# Rotational sum rule for derivative couplings

**Problem.** Evaluate $\sum_A\mathbf R_A\times\mathbf F^A_{ij}$ by two independent methods. Apply the result to the A $^2\Sigma^+$ and X $^2\Pi$ states of OH, and state what each method assumes.

## Conventions and result

The nuclear positions $\mathbf R_A$, collectively $\mathbf R$, and the electron positions $\mathbf r_k$ refer to space-fixed axes and one origin. All angular momenta are taken about that origin. The electrons have orbital angular momentum $\mathbf L=-i\hbar\sum_k\mathbf r_k\times\nabla_k$, spin $\mathbf S=\sum_k\mathbf s_k$ and total angular momentum $\mathbf J=\mathbf L+\mathbf S$.

The clamped-nuclei Hamiltonian $H(\mathbf R)$ consists of the electronic kinetic energy $T$, the Coulomb energy $V$ of all pairs of particles and, where stated, the spin-orbit term

$$H_{\rm SO}=\sum_k\mathbf h_k\cdot\mathbf s_k,\qquad \mathbf h_k=\sum_A\xi_A(|\mathbf r_k-\mathbf R_A|)\,(\mathbf r_k-\mathbf R_A)\times\mathbf p_k ,$$

with radial functions $\xi_A$ and electron momenta $\mathbf p_k$. Its orthonormal bound eigenstates $|j;\mathbf R\rangle$, of energy $E_j$, form the electronic basis of the Born-Huang expansion. The derivative couplings are

$$\mathbf F^A_{ij}=\langle i|\nabla_A j\rangle ,$$

where $\nabla_A$ acts at fixed space-fixed electron coordinates and spin components.

The result to be proved is

$$\boxed{\;\sum_A\mathbf R_A\times\mathbf F^A_{ij}=-\frac{i}{\hbar}\langle i|\mathbf G|j\rangle\;}\tag{1}$$

with $\mathbf G=\mathbf L$ without spin-orbit coupling and $\mathbf G=\mathbf J$ with it. For $E_i\ne E_j$ it holds for any differentiable choice of the states. For $E_i=E_j$, including $i=j$, its component along an axis holds if the basis states turn rigidly with the nuclei about that axis.

## Derivation 1: torque balance and the Hellmann-Feynman relation

**Step 1. Coupling as a force matrix element.** Differentiate $H|j\rangle=E_j|j\rangle$ with respect to $\mathbf R_A$ and project on $\langle i|$ with $i\ne j$. Orthogonality removes the term in $\nabla_AE_j$, and $\langle i|H=E_i\langle i|$ gives

$$\langle i|(\nabla_AH)|j\rangle=(E_j-E_i)\,\mathbf F^A_{ij}.\tag{2}$$

**Step 2. The Coulomb torques cancel.** Each term of $V$ is a function $v(s)$ of the distance $s=|\mathbf x-\mathbf y|$ between two particles. For such a term

$$(\mathbf x\times\nabla_{\mathbf x}+\mathbf y\times\nabla_{\mathbf y})\,v=\frac{v'(s)}{s}\,(\mathbf x-\mathbf y)\times(\mathbf x-\mathbf y)=0 .$$

Summing over all pairs, and noting that $T$ does not depend on $\mathbf R$, gives for $H=T+V$

$$\sum_A\mathbf R_A\times(\nabla_AH)=-\sum_k\mathbf r_k\times(\nabla_kV).$$

**Step 3. The electronic torque is a commutator.** Since $\mathbf L$ commutes with $T$,

$$[\mathbf L,H]=[\mathbf L,V]=-i\hbar\sum_k\mathbf r_k\times(\nabla_kV).$$

Combined with Step 2, this gives, with $\mathbf G=\mathbf L$,

$$\sum_A\mathbf R_A\times(\nabla_AH)=-\frac{i}{\hbar}[\mathbf G,H].\tag{3}$$

**Step 4. Spin-orbit coupling.** Define $\mathbf N=-i\hbar\sum_A\mathbf R_A\times\nabla_A$. Equation (3) is then the statement $[\mathbf N+\mathbf G,H]=0$. Both $\mathbf r_k-\mathbf R_A$ and $\mathbf p_k$ are vector operators with respect to $\mathbf N+\mathbf L$, and so is $\mathbf h_k$. The spin $\mathbf s_k$ is a vector operator with respect to $\mathbf S$. Hence

$$[\mathbf N+\mathbf L,\mathbf h_k\cdot\mathbf s_k]=i\hbar\,\mathbf s_k\times\mathbf h_k,\qquad[\mathbf S,\mathbf h_k\cdot\mathbf s_k]=i\hbar\,\mathbf h_k\times\mathbf s_k .$$

The two commutators cancel because $\mathbf h_k$ and $\mathbf s_k$ commute. As $\mathbf S$ also commutes with $T+V$, equation (3) holds for the full Hamiltonian with $\mathbf G=\mathbf J$.

**Step 5. Matrix elements.** Take (3) between $\langle i|$ and $|j\rangle$. Use (2) on the left and $\langle i|[\mathbf G,H]|j\rangle=(E_j-E_i)\langle i|\mathbf G|j\rangle$ on the right:

$$(E_j-E_i)\left[\sum_A\mathbf R_A\times\mathbf F^A_{ij}+\frac{i}{\hbar}\langle i|\mathbf G|j\rangle\right]=0 .$$

For $E_i\ne E_j$ the bracket vanishes, which is (1).

## Derivation 2: finite rotation of the states

**Step 1. Covariance of the Hamiltonian.** Let $Q$ be the active, right-handed rotation by an angle $\theta$ about a unit vector $\mathbf u$ through the origin. On electronic states it is represented by

$$U=\exp(-i\theta\,\mathbf u\cdot\mathbf G/\hbar).$$

The transformation $U(\cdots)U^\dagger$ replaces $\mathbf r_k$ by $Q^{-1}\mathbf r_k$ and $\mathbf p_k$ by $Q^{-1}\mathbf p_k$. For $\mathbf G=\mathbf J$ it also replaces $\mathbf s_k$ by $Q^{-1}\mathbf s_k$. Rotations preserve lengths and scalar triple products, and

$$Q^{-1}\mathbf r_k-\mathbf R_A=Q^{-1}(\mathbf r_k-Q\mathbf R_A).$$

Term by term, therefore,

$$U\,H(\mathbf R)\,U^\dagger=H(Q\mathbf R).\tag{4}$$

**Step 2. States at the rotated geometry.** By (4), $U|k;\mathbf R\rangle$ is an eigenstate of $H(Q\mathbf R)$ with the unchanged energy $E_k$. The basis chosen at $Q\mathbf R$ thus differs from the rotated basis by a unitary transformation within each level:

$$|j;Q\mathbf R\rangle=\sum_kU|k;\mathbf R\rangle\,W_{kj}(\theta).\tag{5}$$

Here $W(0)$ is the unit matrix, and $W_{kj}=0$ for $E_k\ne E_j$.

**Step 3. Differentiation.** At $\theta=0$ each nucleus moves as $d(Q\mathbf R_A)/d\theta=\mathbf u\times\mathbf R_A$. Differentiating (5) there and projecting on $\langle i;\mathbf R|$ gives

$$\sum_A(\mathbf u\times\mathbf R_A)\cdot\mathbf F^A_{ij}=-\frac{i}{\hbar}\,\mathbf u\cdot\langle i|\mathbf G|j\rangle+W'_{ij}(0).$$

Cyclic permutation of the triple product turns this into

$$\mathbf u\cdot\sum_A\mathbf R_A\times\mathbf F^A_{ij}=-\frac{i}{\hbar}\,\mathbf u\cdot\langle i|\mathbf G|j\rangle+W'_{ij}(0).\tag{6}$$

For $E_i\ne E_j$ the last term is zero. Since $\mathbf u$ is arbitrary, (1) follows.

**Step 4. States of equal energy.** Within a level, (1) holds along $\mathbf u$ if $W'(0)=0$. This is the case for a basis that turns rigidly with the nuclei, $|j;Q\mathbf R\rangle=U|j;\mathbf R\rangle$.

- At a nonlinear geometry, different small rotations give different geometries. The rigidly turning basis can then be defined for all three axes.
- For nuclei on the $z$ axis it can be defined for $\mathbf u\perp\mathbf e_z$. A rotation about $z$ leaves the geometry, and hence the basis, unchanged. Equation (5) then forces $W=\exp(i\theta G_z/\hbar)$ within the level, and the two terms on the right of (6) cancel.

**Step 5. Frame of spin quantisation.** Without spin-orbit coupling, (4) holds for both $\mathbf G=\mathbf L$ and $\mathbf G=\mathbf J$. A basis turned with $\mathbf L$ has its spin quantised along space-fixed axes. A basis turned with $\mathbf J$ has its spin quantised in the molecular frame and obeys (1) with $\mathbf J$. The two forms agree between different levels, because $[\mathbf S,H]=0$ makes $\langle i|\mathbf S|j\rangle$ vanish there.

## Application to OH

Put the O nucleus at the origin and the H nucleus at $R\,\mathbf e_z$. The sum in (1) reduces to $R\,\mathbf e_z\times\mathbf F^{\rm H}_{ij}=R\,(-F^{\rm H}_{y},F^{\rm H}_{x},0)_{ij}$, so that

$$(F^{\rm H}_x)_{ij}=-\frac{i}{\hbar R}\langle i|G_y|j\rangle,\qquad(F^{\rm H}_y)_{ij}=\frac{i}{\hbar R}\langle i|G_x|j\rangle .\tag{7}$$

The component of $\mathbf F^{\rm H}_{ij}$ along the bond drops out of the rule.

### Without spin-orbit coupling

Take the A and X states at a bond length where their energies differ, with equal space-fixed spin projections. Choose real wave functions $\Sigma$, $\Pi_x$ and $\Pi_y$, the last two transforming as $x$ and $y$. Since $\mathbf L$ is imaginary,

$$\langle\Pi_x|L_y|\Sigma\rangle=i\hbar\,b(R)$$

defines a real number $b$. A quarter turn about $z$ takes $\Pi_x$ into $\Pi_y$ and $L_y$ into $-L_x$, so $\langle\Pi_y|L_x|\Sigma\rangle=-i\hbar b$. Reflection in the $xz$ plane gives $\langle\Pi_x|L_x|\Sigma\rangle=\langle\Pi_y|L_y|\Sigma\rangle=0$. By (7), the transverse A–X couplings that symmetry allows are

$$\langle\Pi_x|\partial\Sigma/\partial x_{\rm H}\rangle=\langle\Pi_y|\partial\Sigma/\partial y_{\rm H}\rangle=\frac{b(R)}{R}.$$

Within the X level, take a state with $L_z=\Lambda\hbar$, $\Lambda=\pm1$. The diagonal $z$ component of (1) would read $0=-i\Lambda$. Equation (6) supplies the term $W'(0)=i\Lambda$ that restores the equality.

### A model with spin-orbit coupling

Assume a model in which the two states are built from three orbital states of angular momentum 1 centred on O, together with a spin $\tfrac12$:

$$H=\Delta\left[1-\frac{(\mathbf n\cdot\mathbf L)^2}{\hbar^2}\right]+\frac{a}{\hbar^2}\,\mathbf L\cdot\mathbf S,\qquad\mathbf n=\frac{\mathbf R_{\rm H}}{R}.$$

Here $\Delta$ is the $\Sigma$–$\Pi$ gap at $a=0$, and $a$ is the spin-orbit constant. For $a=0$ the $\Sigma$ state is the p function directed along $\mathbf n$. A small displacement $x_{\rm H}$ changes it from $p_z$ to $p_z+(x_{\rm H}/R)\,p_x$, so direct differentiation gives the coupling $1/R$. The sum rule gives the same, since $L_y\,p_z=i\hbar\,p_x$ means $b=1$.

For $a\ne0$, use the states $|\Lambda,\uparrow\rangle$ and $|\Lambda,\downarrow\rangle$, quantised along the bond, with Condon-Shortley phases. Label the eigenstates by $\Omega=J_z/\hbar$. The state $|\Pi_{3/2}\rangle=|1,\uparrow\rangle$ has energy $a/2$. The states $|0,\uparrow\rangle$ and $|1,\downarrow\rangle$ have diagonal energies $\Delta$ and $-a/2$ and are coupled by $a/\sqrt2$. Diagonalising this block gives

$$|\Sigma_{1/2}\rangle=\cos\gamma\,|0,\uparrow\rangle+\sin\gamma\,|1,\downarrow\rangle,\qquad|\Pi_{1/2}\rangle=\cos\gamma\,|1,\downarrow\rangle-\sin\gamma\,|0,\uparrow\rangle,$$

$$\tan2\gamma=\frac{\sqrt2\,a}{\Delta+a/2},\qquad E_\pm=\frac{\Delta-a/2}{2}\pm\sqrt{\frac{(\Delta+a/2)^2}{4}+\frac{a^2}{2}},$$

where $\Delta+a/2>0$, $|\gamma|<\pi/4$ and $E_+$ belongs to $\Sigma_{1/2}$.

Let $f_\Sigma$ and $f_\Pi$ be $(F^{\rm H}_x)_{ij}$ for $i=\Pi_{3/2}$ and $j=\Sigma_{1/2}$ or $\Pi_{1/2}$. With $J_\pm=J_x\pm iJ_y$, equation (7) becomes $(F^{\rm H}_x)_{ij}=-\langle i|J_+|j\rangle/(2\hbar R)$. The elements needed are $\langle1,\uparrow|L_+|0,\uparrow\rangle=\sqrt2\,\hbar$ and $\langle1,\uparrow|S_+|1,\downarrow\rangle=\hbar$, so

$$f_\Sigma=-\frac{\sqrt2\cos\gamma+\sin\gamma}{2R},\qquad f_\Pi=-\frac{\cos\gamma-\sqrt2\sin\gamma}{2R}.\tag{8}$$

The terms containing $\sqrt2$ come from $\mathbf L$, the others from $\mathbf S$.

As a check that does not use the sum rule, insert $\partial H/\partial x_{\rm H}=-\Delta\,(L_xL_z+L_zL_x)/(\hbar^2R)$ into (2):

$$f_\Sigma=-\frac{\Delta\cos\gamma}{\sqrt2\,R\,(E_+-a/2)},\qquad f_\Pi=\frac{\Delta\sin\gamma}{\sqrt2\,R\,(E_--a/2)}.\tag{9}$$

The assumed parameters $R$ = 1 Å, $\Delta$ = 4 eV and $a$ = −20 meV give $\gamma$ = −0.00354 rad and the following values for the model.

| Coupling | $E_j-E_i$ (eV) | From (9) (Å⁻¹) | From (8) (Å⁻¹) | $\mathbf L$ part of (8) (Å⁻¹) |
|---|---|---|---|---|
| $f_\Sigma$ | 4.010 | -0.7053 | -0.7053 | -0.7071 |
| $f_\Pi$ | 0.01995 | -0.5025 | -0.5025 | -0.0025 |

The rule with $\mathbf J$ reproduces both couplings. The $\mathbf L$ part supplies less than a hundredth of $f_\Pi$. As $a\to0$, equation (8) gives $f_\Pi\to-1/(2R)$, which is the coupling produced by a spin quantised along the turning bond.

The couplings $f_\Sigma$ and $f_\Pi$ from (8) are plotted with their $\mathbf L$ parts against $a$, at $R$ = 1 Å and $\Delta$ = 4 eV, over a range that extends far beyond the value in the table. For $f_\Sigma$ the spin part $-\sin\gamma/(2R)$, which separates the two curves, vanishes at $a=0$ and grows as the states mix. For $f_\Pi$ it is the $\mathbf L$ part that vanishes at $a=0$, while the spin part $-\cos\gamma/(2R)$ stays close to $-1/(2R)$, so $\mathbf S$ is needed in the rule however weak the spin-orbit coupling is.

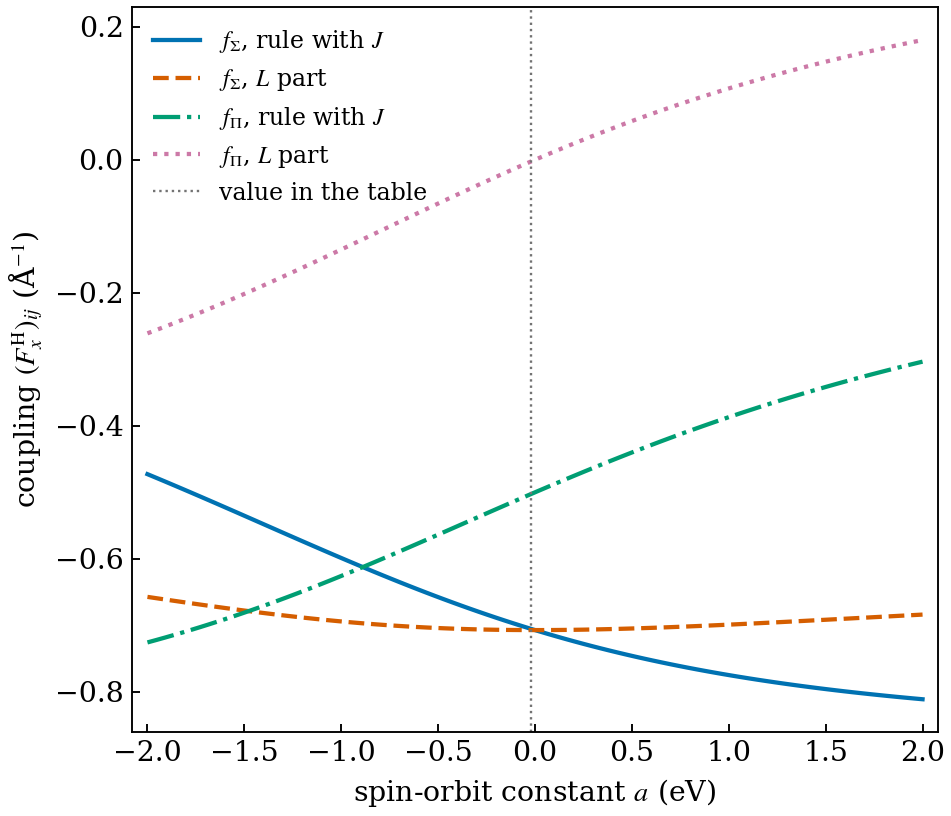

## What each route assumes

**Both routes** assume an isolated molecule without external fields, and orthonormal bound states that are differentiable in $\mathbf R$ at the geometry considered. The vectors $\mathbf R_A$ and $\mathbf L$ refer to the same origin, and the derivatives are taken in space-fixed axes.

**Derivation 1** uses the local torque identity (3) and the eigenvalue equation for both states. It divides by $E_j-E_i$, so it needs different energies and makes no statement within a level. It requires no convention for the phases, for the basis within a level or for the frame of spin quantisation.

**Derivation 2** uses the covariance (4) under finite rotations and the transformation law (5). It needs neither the gradient of $H$ nor a division by an energy gap. Within a level it yields (1) under the additional premise that the basis turns rigidly with the nuclei, which for $\mathbf G=\mathbf J$ includes quantising the spin in the molecular frame. For rotation about the axis of a linear molecule, the term $W'(0)$ in (6) must be kept. Step 3 uses nothing beyond (5), so (1) also holds, along the axes concerned, for any orthonormal set that turns rigidly with the nuclei, whether or not its members are eigenstates of $H$.